# Quasi-classical electrostatic energy of two overlapping hydrogen atoms

Two hydrogen atoms, each with its unperturbed 1s density, have nuclei a distance $R$ apart. The Coulomb energy between the two rigid atoms is

$$E_{\rm es}(R)=e^{-2R}\left(\frac1R+\frac58-\frac{3R}{4}-\frac{R^2}{6}\right).$$

If atom B is replaced by a bare proton, the energy is

$$V(R)=e^{-2R}\left(1+\frac1R\right)>0 .$$

So a frozen atom repels a proton at every distance, yet attracts a second frozen atom beyond a certain distance. Both formulas are derived below twice, first in real space and then in Fourier space.

## Definition and conventions

Atomic units are used: lengths in bohr, energies in hartree, the elementary charge equal to 1. A potential is the energy of a unit positive charge and vanishes at infinity. The nuclei are fixed points of charge $+1$. The electron number density of each atom is

$$n(r)=\frac{e^{-2r}}{\pi},\qquad \int n\,d^3r=1 .$$

The quasi-classical energy contains every Coulomb term between a charge of A and a charge of B, and none within an atom:

$$E_{\rm es}=\frac1R-\int\frac{n_A}{r_B}\,d^3r-\int\frac{n_B}{r_A}\,d^3r+\iint\frac{n_A(1)\,n_B(2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

It also has a quantum-mechanical reading. Let $a$ and $b$ be the normalised 1s orbitals on A and B. In the unsymmetrised product $a(1)b(2)$, each orbital is an eigenfunction of its own atomic Hamiltonian with energy $-1/2$. The remaining terms of the molecular Hamiltonian are the four Coulomb terms above. Hence

$$\langle a(1)b(2)|H|a(1)b(2)\rangle=-1+E_{\rm es}(R).$$

In an energy decomposition that starts from this product, $E_{\rm es}$ is therefore the first step away from separated atoms.

## Route 1: Gauss's law and spherical shells

### The potential of one atom

The charge of atom A inside a sphere of radius $r$ about its nucleus is

$$q(r)=1-\int_0^r4\pi t^2n(t)\,dt=e^{-2r}(1+2r+2r^2).$$

By Gauss's law the radial field is $q(r)/r^2$. Integrating it inward from infinity gives

$$V(r)=\int_r^\infty\frac{q(t)}{t^2}\,dt=e^{-2r}\left(1+\frac1r\right).$$

This is confirmed by differentiation:

$$-V'(r)=e^{-2r}\left(2+\frac2r+\frac1{r^2}\right)=\frac{q(r)}{r^2}.$$

A proton at $R$ has energy $V(R)$. Since $V>0$ and $V'<0$, both the energy and the force are repulsive at every $R$.

### Averaging over a shell of atom B

Atom B consists of a nucleus at distance $R$ from A and an electron cloud around that nucleus. Its energy in the potential of A is

$$E_{\rm es}(R)=V(R)-P(R),\qquad P(R)=\int n_BV_A\,d^3r .$$

Divide the cloud into spherical shells of radius $s$ about nucleus B. A point on a shell has distance $t$ from A, with $t^2=R^2+s^2+2Rs\cos\theta$. At fixed $s$ this gives $t\,dt=Rs\,d(\cos\theta)$, so the mean of $V$ over the shell is

$$M(s)=\frac1{2Rs}\int_{|R-s|}^{R+s}tV(t)\,dt .$$

Here $tV(t)=(t+1)e^{-2t}$. Define

$$G(x)=\int_x^\infty(t+1)e^{-2t}\,dt=e^{-2x}\left(\frac x2+\frac34\right).$$

Then

$$M(s)=\frac{G(|R-s|)-G(R+s)}{2Rs}.$$

A shell holds $4\pi s^2n(s)\,ds=4s^2e^{-2s}\,ds$ electrons. Therefore

$$P(R)=\frac2R\int_0^\infty s\,e^{-2s}\,[G(|R-s|)-G(R+s)]\,ds .$$

### The three radial integrals

Take the factor $e^{-2R}$ out of each piece.

1. For $s<R$, the exponentials combine to $e^{-2s}e^{-2(R-s)}=e^{-2R}$, which leaves a polynomial:

$$\int_0^R s\left(\frac{R-s}{2}+\frac34\right)ds=\frac{R^3}{12}+\frac{3R^2}{8}.$$

2. For $s>R$, put $s=R+x$:

$$\int_0^\infty(R+x)e^{-4x}\left(\frac x2+\frac34\right)dx=\frac{7R}{32}+\frac1{16}.$$

3. The term with $G(R+s)$, which enters with a minus sign, is

$$\int_0^\infty s\,e^{-4s}\left(\frac{R+s}{2}+\frac34\right)ds=\frac R{32}+\frac1{16}.$$

The first two minus the third give $R^3/12+3R^2/8+3R/16$. Multiplication by $2e^{-2R}/R$ yields

$$P(R)=e^{-2R}\left(\frac38+\frac{3R}{4}+\frac{R^2}{6}\right).$$

Subtracting this from $V(R)$ changes the constant from $1$ to $1-3/8=5/8$ and gives the stated $E_{\rm es}$.

### Why the cloud can outweigh the nucleus

The same shells explain the sign. Since the cloud holds one electron,

$$E_{\rm es}(R)=\int_0^\infty4s^2e^{-2s}\,[V(R)-M(s)]\,ds .$$

A shell contributes attraction when the mean potential over it exceeds the potential at its centre.

Away from nucleus A, Poisson's equation reads $\nabla^2V=4\pi n_A>0$. A function with a non-negative Laplacian is called subharmonic, and its mean over a sphere is at least its value at the centre, provided that the function is subharmonic throughout the ball. Gauss's law makes this quantitative. If $Q(s)$ is the total charge of A inside the shell of radius $s$ about B, then

$$\frac{dM}{ds}=-\frac{Q(s)}{s^2}.$$

- For $s<R$, nucleus A lies outside the shell. The enclosed charge is purely electronic, $Q<0$, and $M$ rises from its starting value $M(0)=V(R)$. Each of these shells attracts.
- For $s>R$, nucleus A lies inside. Part of A's electron cloud is still outside, so $Q>0$, and $M$ falls towards zero.

Hence $M$ crosses $V(R)$ once, at a radius $s_*>R$. Shells inside $s_*$ attract and shells outside it repel. Because $M>0$, the total repulsion from the outer group is less than $V(R)$ times the number of electrons beyond $R$, that is, less than $V(R)q(R)$. This bound contains $e^{-4R}$, whereas the formula gives

$$e^{2R}E_{\rm es}(R)\to-\frac{R^2}{6}\quad\text{to leading order as }R\to\infty .$$

At large $R$ the attractive shells therefore decide the sign. The argument needs the extended negative cloud of B: a bare proton samples $V$ at one point, where it is positive.

## Route 2: form factors in Fourier space

This route starts again from the density and uses neither the real-space potential nor the shell average.

### Transform of the interaction

The convention is $\tilde F(\mathbf k)=\int F(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}\,d^3r$, with the factor $(2\pi)^{-3}$ in the inverse. For a radial function the inverse reduces to

$$F(R)=\frac1{2\pi^2R}\int_0^\infty k\sin(kR)\,\tilde F(k)\,dk .$$

The transform of the electron density is the form factor

$$f(k)=\frac4k\int_0^\infty r\,e^{-2r}\sin(kr)\,dr=\frac{16}{(k^2+4)^2}.$$

The nucleus contributes 1, so the charge density of a whole atom has the transform $1-f(k)$. Poisson's equation $-\nabla^2V=4\pi\rho$, with $\rho$ the charge density, becomes

$$\tilde V(k)=\frac{4\pi[1-f(k)]}{k^2}.$$

The energy of atom B in this potential, as a function of its displacement, is a convolution of $V$ with the charge density of B. That density is even, so

$$\tilde E_{\rm es}(k)=\frac{4\pi[1-f(k)]^2}{k^2}.$$

### Partial fractions

Put $w=k^2+4$. Then $1-f=(w^2-16)/w^2=(w-4)(w+4)/w^2$, and $k^2=w-4$. For the proton,

$$\frac{1-f}{k^2}=\frac1w+\frac4{w^2}.$$

For the second atom, multiply by $1-16/w^2$:

$$\frac{(1-f)^2}{k^2}=\frac1w+\frac4{w^2}-\frac{16}{w^3}-\frac{64}{w^4}.$$

With the integrals

$$I_m(a)=\int_0^\infty\frac{k\sin(kR)}{(k^2+a^2)^m}\,dk,$$

taken at $a=2$, the two energies become

$$V=\frac2{\pi R}(I_1+4I_2),\qquad E_{\rm es}=\frac2{\pi R}(I_1+4I_2-16I_3-64I_4).$$

### The sine integrals

The sine transform of a decaying exponential is

$$\int_0^\infty e^{-ar}\sin(kr)\,dr=\frac k{k^2+a^2}.$$

Fourier sine inversion at $R>0$ then gives

$$I_1=\frac\pi2e^{-aR}.$$

Differentiating the integrand with respect to $a$ raises the power of the denominator:

$$I_{m+1}=-\frac1{2ma}\frac{dI_m}{da}.$$

Three applications yield

$$I_2=\frac\pi2\,\frac{R\,e^{-aR}}{2a},$$

$$I_3=\frac\pi2\,\frac{R\,e^{-aR}(1+aR)}{8a^3},$$

$$I_4=\frac\pi2\,\frac{R\,e^{-aR}(3+3aR+a^2R^2)}{48a^5}.$$

### Assembly

At $a=2$ the first two terms give

$$V(R)=\frac{e^{-2R}}R(1+R)=e^{-2R}\left(1+\frac1R\right).$$

All four terms give

$$E_{\rm es}(R)=e^{-2R}\left[\frac1R+1-\frac{1+2R}{4}-\frac{3+6R+4R^2}{24}\right].$$

The constants sum to $1-1/4-1/8=5/8$, the linear terms to $-R/2-R/4=-3R/4$, and the quadratic term is $-R^2/6$. This is the stated result. The terms with $I_3$ and $I_4$ come from the electron cloud of B. Both integrals are positive, so both terms lower the energy.

## Sign change, minimum and values for $\mathrm{H_2}$

The bracket in $E_{\rm es}$ decreases strictly with $R$, because each of its $R$-dependent terms does. It runs from $+\infty$ to $-\infty$ and has one zero, at $R_0=$ 1.378 bohr. The energy is positive below $R_0$ and negative above it.

Differentiation gives

$$E_{\rm es}'(R)=e^{-2R}\left(\frac{R^2}{3}+\frac{7R}{6}-2-\frac2R-\frac1{R^2}\right).$$

This bracket increases strictly from $-\infty$ to $+\infty$, so there is one stationary point, a minimum. Multiplication of the bracket by $6R^2$ gives the equation for its position:

$$2R^4+7R^3-12R^2-12R-6=0 .$$

The positive root is $R_m=$ 1.872 bohr, where $E_{\rm es}=$ -0.01961 hartree, or -0.534 eV.

The table evaluates the formulas at the two chosen distances. The shell contributions are the integrals of $4s^2e^{-2s}[V(R)-M(s)]$ over $s<R$ and $s>R$.

| Quantity | $R=$ 1.4 bohr | $R=$ 1.9 bohr |
|---|---|---|
| Atom and proton, $V$ (hartree) | 0.10425 | 0.03414 |
| Cloud of B in the potential of A, $-P$ (hartree) | -0.10652 | -0.05373 |
| Two atoms, $E_{\rm es}$ (hartree) | -0.00227 | -0.01958 |
| Two atoms, $E_{\rm es}$ (eV) | -0.062 | -0.533 |
| Contribution of shells $s<R$ (hartree) | -0.01948 | -0.01752 |
| Contribution of shells $s>R$ (hartree) | 0.01721 | -0.00206 |
| Crossing radius $s_*$ (bohr) | 1.69 | 2.49 |

At 1.4 bohr the shells beyond $R$ are repulsive in total and offset part of the attraction from the inner shells. At 1.9 bohr both groups attract.

Energy and force must be kept apart. The distance 1.4 bohr lies between $R_0$ and $R_m$: the energy is below that of separated atoms, but it still falls as $R$ grows, so the electrostatic force pushes the frozen atoms apart. The distance 1.9 bohr lies beyond $R_m$, and there the force pulls them together.

At which distances does a second frozen atom have a negative energy, and does a bare proton ever have one? The plot shows $E_{\rm es}(R)$ and $V(R)$ against the internuclear distance, with every 1s density held at its unperturbed form. The two-atom curve lies below zero beyond $R_0$ and has its minimum at $R_m$, while the proton curve stays positive and falls steadily.

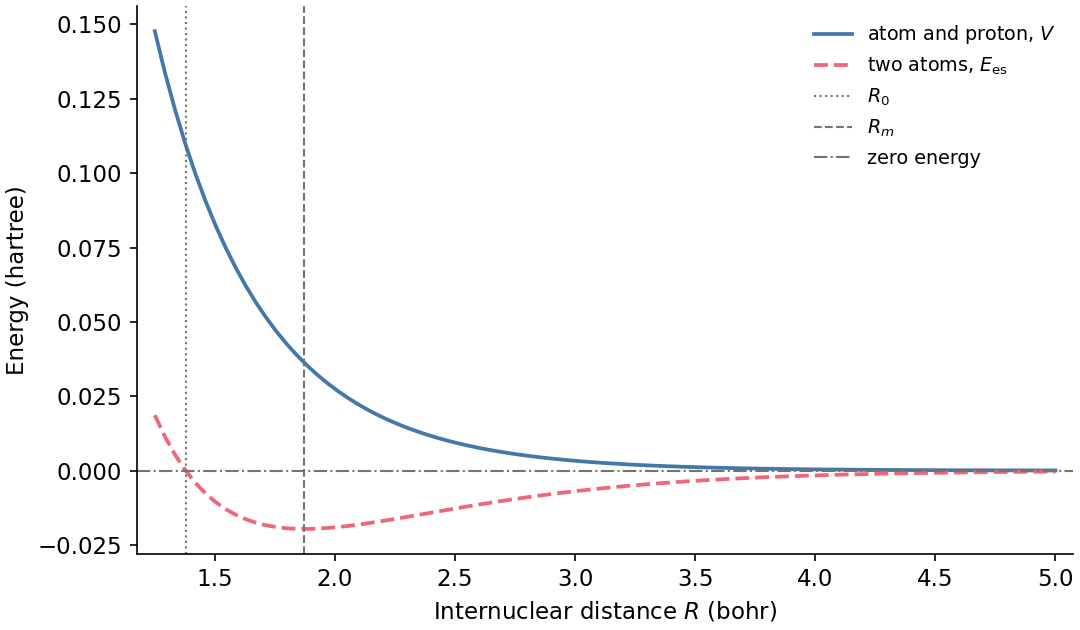

## What each route assumes

**Both routes** assume fixed point nuclei, one electron per atom, and 1s densities that do not respond to the other atom. The energy is the classical Coulomb energy of these densities. Antisymmetrisation, orbital mixing and changes of kinetic energy are outside its definition.

**Route 1** assumes:

- a spherical density on A, so that Gauss's law gives the potential from the enclosed charge;
- a spherical density on B, so that its cloud can be divided into uniformly charged shells;
- a potential that vanishes at infinity, which fixes the integration constant;
- for the sign argument, a non-negative electron density on A, which makes $V$ subharmonic away from the nucleus.

**Route 2** assumes:

- Poisson's equation and the convolution theorem, which turn the double integral over charges into a product of form factors;
- spherical densities, which reduce the three-dimensional inverse transform to a sine integral;
- $R>0$, where sine inversion returns the value of the exponential;
- differentiation under the integral sign for $a>0$, which is allowed because the differentiated integrals converge uniformly on every interval of $a$ bounded away from zero.

Route 2 needs no sign condition on the density and no division into regions $s<R$ and $s>R$. Route 1 needs no Fourier inversion, and its shell integral shows which parts of the cloud attract.